Exciton signature in momentum-resolved photoemission: momentum-dark exciton in a monolayer WS₂ model

1. Result and conventions

A photon removes the electron of an exciton and leaves the hole behind. The photoelectron then carries the dispersion of the valence band, shifted up by the exciton energy, with an intensity set by the exciton's envelope in momentum space.

All energies are counted from the valence band maximum. The crystal has a filled valence band E_v and an empty conduction band E_c. Their extrema lie at the crystal momenta K_h (valence maximum) and K_e (conduction minimum), and wavevectors are called momenta. Near the extrema

E_c(k) = E_g + ħ²|k − K_e|²/2m_e
E_v(k) = −ħ²|k − K_h|²/2m_h

with positive masses m_e and m_h, M = m_e + m_h and μ = m_e m_h/M. An exciton of total momentum Q has an electron at k and an empty valence state at k − Q. We split

Q = K_e − K_h + q

so that q is the centre-of-mass momentum counted from the valley separation. Two further abbreviations are s = k − K_e, the electron's offset from its valley, and

p = s − (m_e/M) q

the relative momentum of the pair. The envelope is φ(r) in real space and φ̃(p) = ∫ dr exp(−ip·r) φ(r) in momentum space, with ∫ dr |φ(r)|² = 1.

The measured energy is E = E_f − hν, where E_f is the photoelectron energy on the scale above and hν the photon energy. The result is

E(k) = E_X(Q) + E_v(k − Q)   (1)
weight ∝ |φ̃(k − K_e − (m_e/M) q)|²   (2)
E_X(Q) = E_g − E_b + ħ²q²/2M   (3)

with binding energy E_b. For an envelope φ(r) ∝ exp(−r/a) the weight is proportional to (1 + p²a²)⁻³ in two dimensions and to (1 + p²a²)⁻⁴ in three.

The mass ratio in (2) multiplies q, not the full Q, because the masses enter through expansions about K_e and K_h. For K_e = K_h = 0 the two momenta coincide, and the weight becomes |φ̃(k − (m_e/M)Q)|².

2. Route A: pair states and the golden rule

Step A1, the exciton. Let c†_k create a conduction electron, let v_k remove a valence electron, and let |0⟩ be the ground state. Spin labels are fixed and suppressed. In a monolayer of area A,

|X_Q⟩ = A^(−1/2) Σ_k C_k c†_k v_(k−Q) |0⟩

Each term has total momentum Q. If the electron and hole attract through a potential with Fourier transform Ṽ, which depends on the momentum transfer alone, the coefficients obey

[E_c(k) − E_v(k−Q)] C_k + (1/A) Σ_k′ Ṽ(k−k′) C_k′ = E_X C_k

Since k − Q − K_h = s − q, the bracket is

E_g + ħ²s²/2m_e + ħ²|s−q|²/2m_h = E_g + ħ²q²/2M + ħ²p²/2μ

The right-hand side follows by completing the square in s. A change of k at fixed q changes p by the same amount, so Ṽ(k−k′) = Ṽ(p−p′). The equation for C_k therefore contains q in a constant energy and otherwise depends on p. Its bound solution is C_k = φ̃(p), with eigenvalue (3).

Step A2, the transition. The light couples the conduction state k to a photoelectron state f, created by a†_f, through D a†_f c_k. The amplitude D is taken as constant, and the photon's in-plane momentum as zero. The photoelectron has the in-plane momentum k up to a reciprocal lattice vector. Acting on the exciton,

D a†_f c_k |X_Q⟩ = D A^(−1/2) φ̃(p) a†_f v_(k−Q) |0⟩

A single term of the sum survives, because c_k finds an electron at k in that term alone. The final state has energy E_f − E_v(k−Q): the photoelectron has been added and a valence electron is missing. Fermi's golden rule gives the rate

Γ = (2π/ħ) |D|² (|φ̃(p)|²/A) δ(E_f − E_v(k−Q) − E_X(Q) − hν)

With E = E_f − hν, the delta function is equation (1), and its prefactor is equation (2).

Step A3, the weight in two dimensions. Take φ(r) ∝ exp(−r/a). The angular integral of the plane wave gives 2πJ₀(pr), so we need

I₂ = 2π ∫₀^∞ dr r J₀(pr) exp(−r/a)

Insert J₀(pr) = Σ_n (−1)ⁿ (pr/2)²ⁿ/(n!)² and use ∫₀^∞ dr r²ⁿ⁺¹ exp(−r/a) = (2n+1)! a²ⁿ⁺². Then

I₂ = 2πa² Σ_n (−1)ⁿ [(2n+1)!/(4ⁿ (n!)²)] (pa)²ⁿ = 2πa² (1 + p²a²)^(−3/2)

The sum is the binomial series. It converges absolutely for pa < 1, which permits the exchange of sum and integral. Both the integral and the closed form are analytic along the real p axis, so their equality extends to every real p. Squaring gives the power −3.

Step A4, the weight in three dimensions. For a bulk exciton, volume replaces area and k has three components. The angular integral gives 4π sin(pr)/(pr), and

I₃ = (4π/p) Im ∫₀^∞ dr r exp[−(1/a − ip)r]
   = (4π/p) Im (1/a − ip)⁻²
   = 8πa³ (1 + p²a²)⁻²

Squaring gives the power −4. This completes Route A.

3. Route B: real-space wavefunction and a probe pulse

This route uses neither pair operators nor the golden rule. It follows the hole's wavefunction in time and obtains φ̃ from the Schrödinger equation instead of from a direct transform.

Step B1, the pair wavefunction. With the valley phases removed, the electron at r_e and the hole at r_h have the Hamiltonian

H = E_g − ħ²∇_e²/2m_e − ħ²∇_h²/2m_h + V(|r_e − r_h|)

Set r = r_e − r_h and R = (m_e r_e + m_h r_h)/M. The kinetic energy separates into −ħ²∇_R²/2M − ħ²∇_r²/2μ, hence

Ψ = A^(−1/2) exp(iq·R) φ(r)

with the energy (3).

Step B2, removing the electron. Project the electron onto the plane wave A^(−1/2) exp(is·r_e). The remaining hole function is

χ(r_h) = A^(−1/2) ∫ dr_e exp(−is·r_e) Ψ

At fixed r_h put r_e = r_h + r and R = r_h + (m_e/M) r. The exponent splits into i(q−s)·r_h − ip·r, so that

χ(r_h) = A⁻¹ exp[i(q−s)·r_h] φ̃(p)

The hole is left in a plane wave of momentum q − s and norm ⟨χ|χ⟩ = |φ̃(p)|²/A. Its energy is ε_h = ħ²|q−s|²/2m_h = −E_v(k−Q).

Step B3, the pulse. Let the absorptive part of the probe field have the envelope g(t) = exp(−t²/2τ²). To first order in the field, emission at time t joins two phases: the exciton plus photon before t, and the free hole plus photoelectron after t. At a late time T the hole's state is

−(i/ħ) D ∫ dt g(t) exp[−i(E_f+ε_h)(T−t)/ħ] exp[−i(E_X+hν)t/ħ] χ

Its squared norm is the emission probability. With Δ = E − E_X + ε_h, the Gaussian integral gives

P = (|D|²/ħ²) (|φ̃(p)|²/A) 2πτ² exp(−τ²Δ²/ħ²)   (4)

The line is centred at Δ = 0, which is equation (1), and its weight is equation (2). Its full width at half maximum is 2√(ln 2) ħ/τ. For τ → ∞ the last exponential tends to (√π ħ/τ) δ(Δ). P then becomes Γ of Route A times √π τ, the time integral of g². The two routes thus agree in the prefactor as well.

Step B4, the weight from the Schrödinger equation. Let V = −C/r and γ = 1/a. In two dimensions

∇² exp(−γr) = (γ² − γ/r) exp(−γr)

so exp(−γr) solves the relative-motion equation if C = ħ²γ/2μ, with

E_b = ħ²/2μa²   (5)

The function has no node and is therefore the ground state. In momentum space the same equation reads

(ħ²/2μ)(p² + γ²) φ̃(p) = C × transform of φ(r)/r

For φ = exp(−γr), left unnormalised here, the transform on the right is

∫₀^2π dθ ∫₀^∞ dr exp[−(γ + ip cos θ)r] = ∫₀^2π dθ γ/(γ² + p² cos²θ) = 2π/√(γ² + p²)

The imaginary part has dropped out because it changes sign under θ → π − θ. Solving for φ̃,

φ̃(p) = 2πγ/(γ² + p²)^(3/2)

In three dimensions ∇² exp(−γr) = (γ² − 2γ/r) exp(−γr). This requires C = ħ²γ/μ and leaves (5) unchanged. The transform of exp(−γr)/r is 4π/(γ² + p²), and

φ̃(p) = 8πγ/(γ² + p²)²

The squares have the powers −3 and −4 found in Route A.

4. Reading the signal

At q = 0 equation (1) becomes E = E_g − E_b − ħ²s²/2m_h. The line is a copy of the downward valence dispersion. Its top lies at the electron valley K_e, an energy E_b below the conduction minimum. The curvature is that of the hole: an electron removed farther from K_e leaves a hole with more kinetic energy, and the photoelectron has that much less.

For any q, the square completed in Step A1 gives

E_c(k) − E(k) = E_b + ħ²p²/2μ   (6)

The line lies below the conduction band by the binding energy plus the kinetic energy of relative motion. With (5) the right-hand side is E_b(1 + p²a²). In the Coulomb model the weight relative to its maximum is therefore [E_b/(E_c(k) − E(k))]³ in two dimensions, and the fourth power of the same ratio in three.

Relative weights:

pa = 1/2:  2D 0.512,  3D 0.410
pa = 1:  2D 0.125,  3D 0.0625
pa = 2:  2D 0.00800,  3D 0.00160

5. Worked example: hole at K, electron at K′

The monolayer model takes over the compiled bulk lattice constant of 2H-WS₂, a₀ = 3.153 Å (300 K; listed by arXiv:1605.07067). We assume that the hole valley is K and the electron valley K′, two adjacent corners of the hexagonal Brillouin zone. Their separation is

|K′ − K| = 4π/3a₀ = 13.3 nm⁻¹

Further assumed parameters are m_e = 0.3 and m_h = 0.4 free-electron masses, E_g = 2.2 eV, a = 1 nm and a two-dimensional Coulomb attraction. Equation (5) gives E_b = 0.222 eV. At q = 0 the top of the exciton line is then 1.98 eV above the valence maximum, at K′.

A photon of this energy has a momentum of 0.0100 nm⁻¹ in vacuum. This is smaller than |K′ − K|, so in the perfect crystal the exciton cannot recombine by emitting one photon and nothing else. In this sense it is momentum-dark. Photoemission has no such restriction, because the hole left behind takes up the momentum Q − k.

The two-dimensional weight falls to half its maximum at

p = √(2^(1/3) − 1)/a = 0.510 nm⁻¹

At q = 0 the line has dropped there by 24.8 meV from its top. A probe pulse with an assumed τ = 50 fs gives the line a full width of 21.9 meV.

Now let the exciton move with an assumed q = 0.5 nm⁻¹. The weight is largest at s = (m_e/M)q = 0.214 nm⁻¹, whereas the top of the dispersion is at s = q. Relative to E_g − E_b, the line lies 5.83 meV higher at the weight maximum and 13.6 meV higher at its top.

Whereas the conduction band curves upward, the exciton lines at q = 0 and q = 0.5 nm⁻¹ both curve downward, plotted here against s along the direction of q with m_e = 0.3 and m_h = 0.4 free-electron masses, E_g = 2.2 eV and a = 1 nm held fixed. The motion shifts the top of the line from s = 0 to s = q, while the weight maximum of the moving exciton, marked by the vertical line, lies between the two tops.

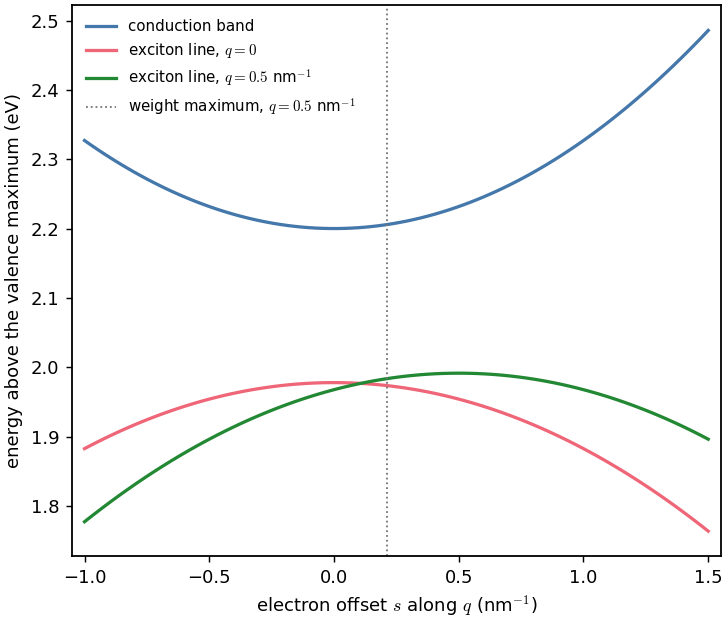

6. What each route assumes

Both routes assume:
• a single exciton in an otherwise perfect crystal at rest, with an empty conduction band and a filled valence band apart from the pair;
• parabolic, isotropic bands about K_e and K_h, and an attraction that depends on the electron–hole distance, without electron–hole exchange;
• a constant amplitude D, zero in-plane photon momentum, and a photoelectron that does not interact with the hole;
• emission from the conduction component of the exciton, with the valence electrons' own emission left out.

Route A further assumes a steady, weak field, as the golden rule requires. It takes the exponential envelope as given. Its equation (1) needs no parabolic bands: Step A2 uses the total momentum Q and the energy of the empty valence state, whatever the coefficients C_k are.

Route B further assumes a weak Gaussian pulse and an exciton phase that stays coherent during it. It takes the Coulomb attraction as given and derives the exponential envelope, which ties E_b to a through (5). Its hole propagates with the parabolic dispersion from the start, so its equation (1) is obtained for parabolic bands.